## Appendix: The zero-exposure assumption in the Kepler image of a rotating blade

### Result and premises

The image of the wheel lies in the sensor plane with its hub at the origin. The $x$ axis runs along the pixel rows, and the $y$ axis points in the direction in which the rows are scanned. The angle $\phi$ is measured from $+x$ towards $+y$, and the blade turns towards increasing $\phi$ at the constant rate $\omega>0$. The scan moves at the constant speed $u>0$, and the image is free of distortion. Time is counted from the moment at which the row through the hub is recorded, and $\phi_0$ is the blade angle at that moment.

A row at height $y$ is recorded at $t=y/u$, when the blade angle is $\phi_0+\omega y/u$. With $y=r\sin\phi$, a thin radial blade therefore appears on the curve

$$\phi-\varepsilon\sin\phi=\phi_0 \pmod{2\pi},\qquad \varepsilon=\frac{\omega r}{u}=\frac{r}{x_f},\qquad x_f=\frac{u}{\omega}.$$

This is Kepler's equation, with an eccentricity $\varepsilon$ that grows with the radius. Write $G(\phi)=\phi-\varepsilon\sin\phi$ on a circle of fixed $r$. A fold is a point where the curve is tangent to such a circle, so that

$$G'(\phi)=1-\varepsilon\cos\phi=1-\frac{x}{x_f}=0 .$$

The folds thus lie on the line $x=x_f$, where the blade's velocity component along $y$, equal to $\omega x$, matches the scan speed. A piece of the image detached from the hub has a point of smallest $r$, and this point is a fold. On the line $x=x_f$ the radius is at least $x_f$, with equality at $y=0$. At that point $\phi_0=0$, and two branches of the curve cross there. Folds with $y\neq0$, and the detached pieces that start at them, therefore require $r>u/\omega$.

### Where the assumption enters

The step from "the row is recorded at $t=y/u$" to a single blade angle assumes an exposure of zero duration. Let each row instead collect light for a time $T$ centred on $t=y/u$, with $\omega T<2\pi$. A pixel then sees the blade if the blade crosses it at $t=y/u+\tau$ for some $|\tau|\le T/2$. The condition becomes

$$\phi-\varepsilon\sin\phi=\phi_0+\omega\tau,\qquad |\tau|\le \frac{T}{2}.$$

The single curve is replaced by a band of Kepler curves, whose phases fill an interval of width $\omega T$ around $\phi_0$. If time were referred to the start of each exposure instead of its centre, the interval would run from $\phi_0$ to $\phi_0+\omega T$.

Every curve in the band obeys the same equation with another phase. Each has its folds on $x=u/\omega$, so this line is not displaced by the exposure. What changes is the width of the blade, the extent of each fold along the line, and the separation of detached pieces.

The signal within the band follows from the same timing. A uniformly bright blade of small angular width $\beta$ covers any given pixel for the time $\beta/\omega$. Every pixel whose whole crossing falls inside its exposure collects the same signal. A place where the band is wide is therefore no brighter than a place where it is narrow.

### First correction away from the folds

Let $\phi_c$ solve the zero-exposure equation at radius $r$, and put $\phi=\phi_c+\delta$. Expansion of $G$ gives

$$(1-\varepsilon\cos\phi_c)\,\delta+\tfrac12\,\varepsilon\sin\phi_c\,\delta^2+\dots=\omega\tau .$$

Inverting this series to second order yields

$$\delta=\frac{\omega\tau}{1-\varepsilon\cos\phi_c}-\frac{\varepsilon\sin\phi_c\,(\omega\tau)^2}{2(1-\varepsilon\cos\phi_c)^3}+\dots$$

The edges of the band belong to $\tau=\pm T/2$. Their difference is the angular width on the circle,

$$\boxed{\;\Delta\phi=\frac{\omega T}{|1-x/x_f|}\;}$$

to first order in $T$, with $x=r\cos\phi_c$. Their mean gives the displacement of the midline,

$$\delta_{\rm mid}=-\frac{\varepsilon\sin\phi_c\,(\omega T)^2}{8(1-\varepsilon\cos\phi_c)^3},$$

which is of second order. The first correction is thus a broadening, and its magnification over the angle $\omega T$ turned during the exposure depends on $x$ alone.

The divergence at $x=x_f$ belongs to measurement along a circle. Along a row, $y$ is fixed, and the band condition reads $\phi=\phi_0+\omega y/u+\omega\tau$. Where neither the $x$ axis nor the rim cuts off the band, its angular width in a row is exactly $\omega T$ on both sides of the fold line. Since $x=y\cot\phi$, the corresponding length for $y\neq0$ is $\Delta x=r^2\omega T/|y|$ to first order.

### First correction at a fold

Let a fold of the zero-exposure curve lie at $(x_f,y_f)$, with radius $r_f$ and angle $\phi_f$, and define $s=y_f/x_f=\tan\phi_f$. Since $\omega y_f/u=s$, the blade equation fixes $s$ through

$$\arctan s-s=\phi_0 .$$

On the circle $r=r_f$ the first derivative of $G$ vanishes at $\phi_f$. There $\varepsilon=1/\cos\phi_f$, so the second derivative is $\varepsilon\sin\phi_f=s$. The band condition becomes $\tfrac12 s\,\delta^2=\omega\tau$ to leading order. For $s>0$ it is met by $0\le\tau\le T/2$, and for $s<0$ by $-T/2\le\tau\le0$. In both cases the angular width is

$$\boxed{\;\Delta\phi_f=2\sqrt{\frac{\omega T}{|s|}}\;}$$

for fixed $s\neq0$ and small $T$. The linear law is replaced by a square root, so halving the width at a fold takes a quarter of the exposure.

The fold also spreads along its line. Differentiating $\arctan s-s=\phi_0$ gives $ds/d\phi_0=-(1+s^2)/s^2$. A phase interval $\omega T$ then produces folds over the length

$$\Delta y_f=x_f\,\omega T\,\frac{1+s^2}{s^2}=uT\left(1+\frac{1}{s^2}\right)$$

to first order in $T$.

### Detached pieces that rejoin the blade

Take $-\pi<\phi_0<\pi$ with $\phi_0\ne0$. On the $x$ axis $\sin\phi=0$, so a zero-exposure curve can meet the axis away from the hub only if $\phi_0$ is $0$ or $\pi$ modulo $2\pi$. For other phases the axis separates the piece attached to the hub from a detached piece on the other side.

With finite exposure, the half-axis $x>0$ is lit when the blade passes $\phi=0$ while the row through the hub is exposed. This happens for

$$|\phi_0|\le\frac{\omega T}{2}.$$

The band then contains the curve of phase zero, whose branches cross at $(x_f,0)$, and the detached piece is joined to the blade through that point.

For a wheel of image radius $R$, let $\varepsilon_R=\omega R/u>1$ and $s_R=\sqrt{\varepsilon_R^2-1}$. The function $s-\arctan s$ increases with $s$, so a fold lies inside the wheel for $|\phi_0|<\phi_{\max}=s_R-\arctan s_R$, provided that $\phi_{\max}<\pi$. If also $\omega T/2<\phi_{\max}$, the share of these phases for which the exposure removes the separation is $\omega T/(2\phi_{\max})$.

### Size for a spoked wheel at 3000 rpm

The sensor is a model stacked sensor with an assumed image height of 24 mm and two assumed readout modes, which scan this height in 4 ms and 10 ms. The wheel has an assumed image radius of 11 mm, and each row has an assumed exposure of 0.125 ms. The rotation rate is 314 rad/s, so the wheel turns by 0.0393 rad during one exposure. On the rim this is an arc of 0.432 mm.

| Quantity | Fast mode | Slow mode |
|---|---:|---:|
| Scan speed $u$ (m/s) | 6 | 2.40 |
| Fold line $x_f=u/\omega$ (mm) | 19.1 | 7.64 |
| Rim eccentricity $\varepsilon_R$ | 0.576 | 1.44 |

**Fast mode.** The rim eccentricity is below one, and the image has no folds. The arc width $r\,\Delta\phi$ is largest at the rim on the $+x$ side, where a spoke is recorded with a width of 1.02 mm. This is 2.36 times the arc turned during the exposure. On the $-x$ side the factor is 0.635, so the same spoke is recorded narrower than that arc.

At the rim and $\phi_c=\pi/3$, the width is 0.607 mm, while the midline moves by 0.00293 mm towards smaller $\phi$. The broadening is the larger effect.

For an assumed pixel pitch of 0.005 mm, the largest arc width equals one pixel at the exposure

$$T=\frac{p\,(1-\varepsilon_R)}{\omega R},$$

where $p$ is the pitch. This is 614 ns.

**Slow mode.** The fold line now crosses the wheel. A spoke with an assumed phase $\phi_0=$ −0.12 rad has its fold at $y_f=$ 6.01 mm and $r_f=$ 9.72 mm, with $s=$ 0.786. The corrections at this fold are:

| Quantity at the fold | Value |
|---|---:|
| Arc turned during the exposure, $r_f\omega T$ (mm) | 0.382 |
| Recorded arc width, $r_f\Delta\phi_f$ (mm) | 4.34 |
| Spread along the fold line, $\Delta y_f$ (mm) | 0.785 |

The recorded arc is 11.4 times the arc turned during the exposure. Reducing it to one pixel would require $T=|s|p^2/(4\omega r_f^2)$, or 0.166 ns.

The arc width at the slow-mode fold falls only as the square root of the exposure, whereas the largest arc width in the fast mode falls in proportion to it. Both leading-order widths are plotted against $T$ at 3000 rpm, with scan times of 10 ms and 4 ms, for the fold of the spoke with $\phi_0=$ −0.12 rad and for the $+x$ side of the rim at $R=$ 11 mm. The fold is the wider of the two over the whole range, and it comes down to one pixel only at a far shorter exposure.

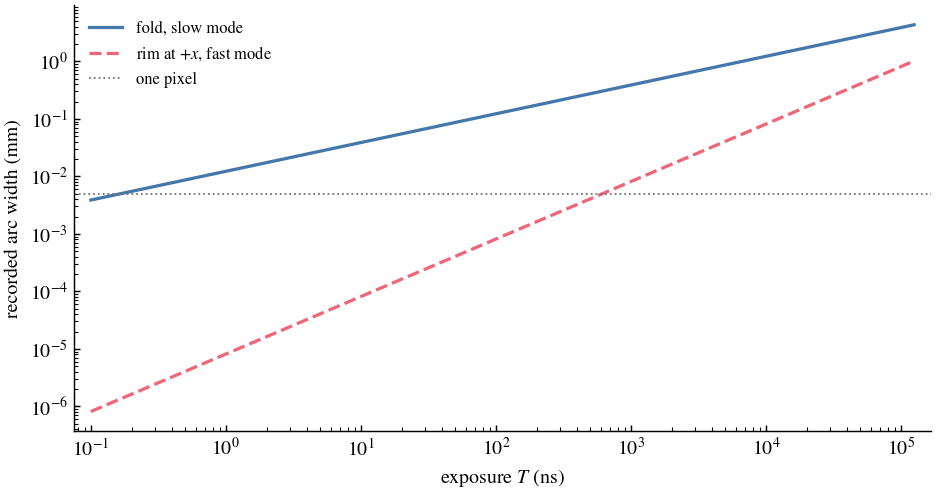

Detached pieces occur in the zero-exposure image for $|\phi_0|<$ 0.233 rad. The exposure rejoins those with $|\phi_0|\le$ 0.0196 rad, a share of 8.43 % of the phases that give a detached piece. The spoke in the table lies outside this smaller interval, and its piece remains detached, with a broadened inner end whose folds still lie on $x=u/\omega$.